# Appendix: How the read budget of a cycled NAND block responds to change

## The question

Reading one page of a NAND string applies the pass voltage $V_\mathrm{read}$ to the gates of the unselected cells. In a cycled block, electrons tunnel through oxide traps into the storage layer of such a cell and raise its threshold $V_T$. The cell fails when $V_T$ reaches a fixed limit $V_L$. By what factor does the allowed number of reads change when the pass voltage, the trap density, the limit, the starting threshold or the voltage scale of the injection is altered?

## Model and result

The number $n$ counts reads that apply $V_\mathrm{read}$ to the cell considered, each for a time $t$. The pulses are rectangular, no charge is lost between them, and reading creates no traps. The threshold is treated as a continuous variable. With $\theta=nt$ the accumulated stress time, the trap-assisted injection is fitted to

$$\frac{dV_T}{d\theta}=A\,\exp\!\left(\frac{V_\mathrm{read}-V_T}{S}\right).$$

Here $A$ is a rate in volts per second and $S$ is a voltage scale. Let $V_{T0}$ be the threshold before the first read and $x=V_T-V_{T0}$ the drift. Then

$$\frac{dx}{d\theta}=\frac{S}{\tau}\,e^{-x/S},\qquad \tau=\frac{S}{A}\,\exp\!\left(-\frac{V_\mathrm{read}-V_{T0}}{S}\right).$$

Separating the variables and integrating from $x=0$ gives $e^{x/S}-1=\theta/\tau$, or

$$x=S\ln\!\left(1+\frac{nt}{\tau}\right).$$

Setting $x$ equal to the margin $d=V_L-V_{T0}$ gives the read budget

$$n(d)=\frac{\tau}{t}\left(e^{d/S}-1\right).$$

The number of complete reads within the margin is the integer part of this value.

The reference case is a model cell with $V_\mathrm{read}$ = 6 V, $V_{T0}$ = −1 V, $d$ = 0.3 V and $t$ = 5 × 10⁻⁵ s. The fit parameters are assumed: $S$ = 0.4 V and $\tau$ = 10 s. The budget is then $n_0$ = 2.23 × 10⁵ reads. All numbers below belong to this model. Each change starts from the reference case, and quantities not mentioned keep their reference values.

## Change 1: a higher pass voltage

**Reasoning.** Raising $V_\mathrm{read}$ by $\delta$ multiplies the injection rate by $e^{\delta/S}$ at every threshold. The cell passes through the same thresholds in a time shorter by that factor. The budget falls, and the factor does not depend on the margin.

**Calculation.** The voltage enters $n$ through $\tau$, so

$$\frac{n_1}{n_0}=e^{-\delta/S}.$$

For $\delta$ = 0.2 V the factor is 0.607, which leaves 1.35 × 10⁵ reads.

## Change 2: twice the trap density

**Reasoning.** Let $A$ be proportional to the trap density, with $S$ unchanged. Doubling the density doubles the rate at every threshold, so the budget halves. A lower pass voltage can cancel this change, because it also multiplies the rate by one factor at all thresholds.

**Calculation.** Since $\tau\propto 1/A$, $n_2=n_0/2$, or 1.12 × 10⁵ reads. The original budget returns when $V_\mathrm{read}$ is lowered by $\delta_c$ with $e^{\delta_c/S}=2$:

$$\delta_c=S\ln 2.$$

This is 0.277 V.

## Change 3: a lower failure limit

**Reasoning.** Lowering $V_L$ by $\varepsilon$ removes the last part of the drift. Injection is slowest there, because the stored electrons have already reduced $V_\mathrm{read}-V_T$. On average, a millivolt removed at this end costs more reads than a millivolt of the whole margin. The budget must therefore fall by more than the fraction $\varepsilon/d$.

**Calculation.** The margin becomes $d-\varepsilon$ while $\tau$ stays the same:

$$\frac{n_3}{n_0}=\frac{e^{(d-\varepsilon)/S}-1}{e^{d/S}-1}.$$

For $\varepsilon$ = 0.1 V the factor is 0.581. A budget proportional to the margin would have given 0.667.

## Change 4: a higher starting threshold

**Reasoning.** Now $V_{T0}$ is raised by the same $\varepsilon$ and $V_L$ stays fixed. The margin again shrinks to $d-\varepsilon$, but the part removed is the first part of the drift, where injection is fastest. The cell starts where the reference cell arrives after drifting by $\varepsilon$. It loses the reads that this drift would have taken, and no others. The budget falls by less than the fraction $\varepsilon/d$.

**Calculation.** The higher start multiplies $\tau$ by $e^{\varepsilon/S}$. Hence

$$n_4=\frac{\tau}{t}\,e^{\varepsilon/S}\left(e^{(d-\varepsilon)/S}-1\right)=\frac{\tau}{t}\left(e^{d/S}-e^{\varepsilon/S}\right)=n_0-n(\varepsilon).$$

The factor is 0.746. Changes 3 and 4 leave equal margins, yet their budgets differ by the factor $n_4/n_3=e^{\varepsilon/S}$, here 1.28.

The plot below shows both budgets relative to $n_0$ as $\varepsilon$ varies, with the reference margin $d$ = 0.3 V and the scale $S$ = 0.4 V held fixed. For every shift $\varepsilon>0$ shown, the budget with the raised starting threshold lies above the line $1-\varepsilon/d$ and the budget with the lowered limit lies below it.

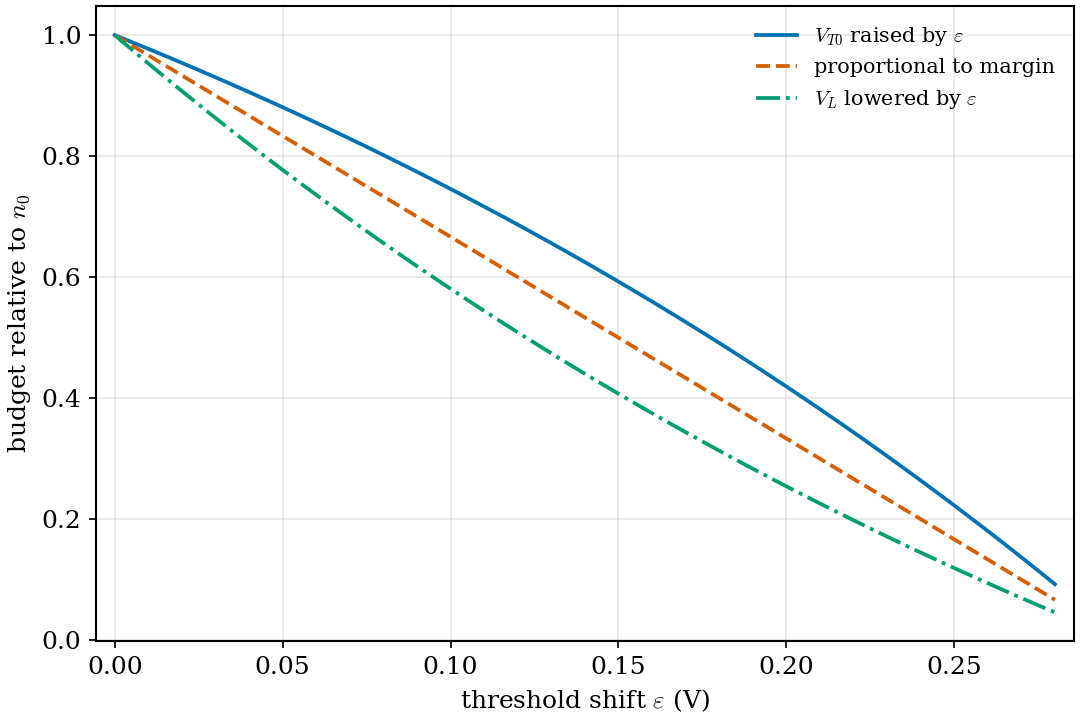

If $V_L$ is raised together with $V_{T0}$, the margin remains $d$ and the sign reverses. The rate is then lower at every stage of the drift, and the budget grows by $e^{\varepsilon/S}$ to 2.87 × 10⁵ reads. The effect of a higher starting threshold is thus defined once it is stated whether the limit or the margin is held fixed.

## Change 5: a larger voltage scale

Suppose that a new fit gives a larger scale $S'$, assumed to be 0.5 V. The answer depends on which rate the two fits share.

**Reasoning, equal initial rate.** Let $r_0=S/\tau$, the drift rate at $x=0$, be the same in both fits. At drift $x$ the rate is $r_0e^{-x/S}$, which increases with $S$ for every $x>0$. The stored charge slows further injection less, so the budget falls.

**Calculation.** With $\tau'=S'/r_0$,

$$n_{6}=\frac{S'}{r_0t}\left(e^{d/S'}-1\right).$$

The factor $n_6/n_0$ is 0.920. As $S'\to\infty$ the budget tends to $d/(r_0t)$, the value for a constant drift rate. This lower bound is 0.671 of $n_0$.

**Reasoning, equal prefactor.** Let $A$, the rate at $V_T=V_\mathrm{read}$, be the same instead. Throughout the margin $V_\mathrm{read}-V_T$ is positive, so $A\,e^{(V_\mathrm{read}-V_T)/S}$ decreases as $S$ increases. The budget rises.

**Calculation.** The initial rate is now lower than $r_0$ by an exponential factor, and

$$n_7=n_6\exp\!\left[(V_\mathrm{read}-V_{T0})\left(\frac1S-\frac1{S'}\right)\right].$$

The factor $n_7/n_0$ is 30.5. The same change of $S$ therefore has opposite signs under the two conditions.

## Summary of the responses

| Change | Held fixed | Budget relative to $n_0$ | Reads |
|---|---|---:|---:|
| $V_\mathrm{read}$ raised by 0.2 V | $A$, $S$, $V_{T0}$, $V_L$ | 0.607 | 1.35 × 10⁵ |
| Trap density doubled | $S$, $V_\mathrm{read}$, $V_{T0}$, $V_L$ | 0.500 | 1.12 × 10⁵ |
| $V_L$ lowered by 0.1 V | $A$, $S$, $V_\mathrm{read}$, $V_{T0}$ | 0.581 | 1.30 × 10⁵ |
| $V_{T0}$ raised by 0.1 V | $A$, $S$, $V_\mathrm{read}$, $V_L$ | 0.746 | 1.67 × 10⁵ |
| $V_{T0}$ and $V_L$ raised by 0.1 V | $A$, $S$, $V_\mathrm{read}$, $d$ | 1.28 | 2.87 × 10⁵ |
| $S$ raised to 0.5 V | $r_0$, $V_\mathrm{read}$, $V_{T0}$, $V_L$ | 0.920 | 2.06 × 10⁵ |
| $S$ raised to 0.5 V | $A$, $V_\mathrm{read}$, $V_{T0}$, $V_L$ | 30.5 | 6.81 × 10⁶ |

The responses follow from one expression for the budget,

$$n=\frac1t\int_{V_{T0}}^{V_L}\frac{dV_T}{A\,e^{(V_\mathrm{read}-V_T)/S}}.$$

A change of pass voltage or trap density rescales the integrand by a constant. A change of limit or starting threshold moves one end of the integral. A change of $S$ alters the shape of the integrand, and its sign is settled by the rate that is held fixed.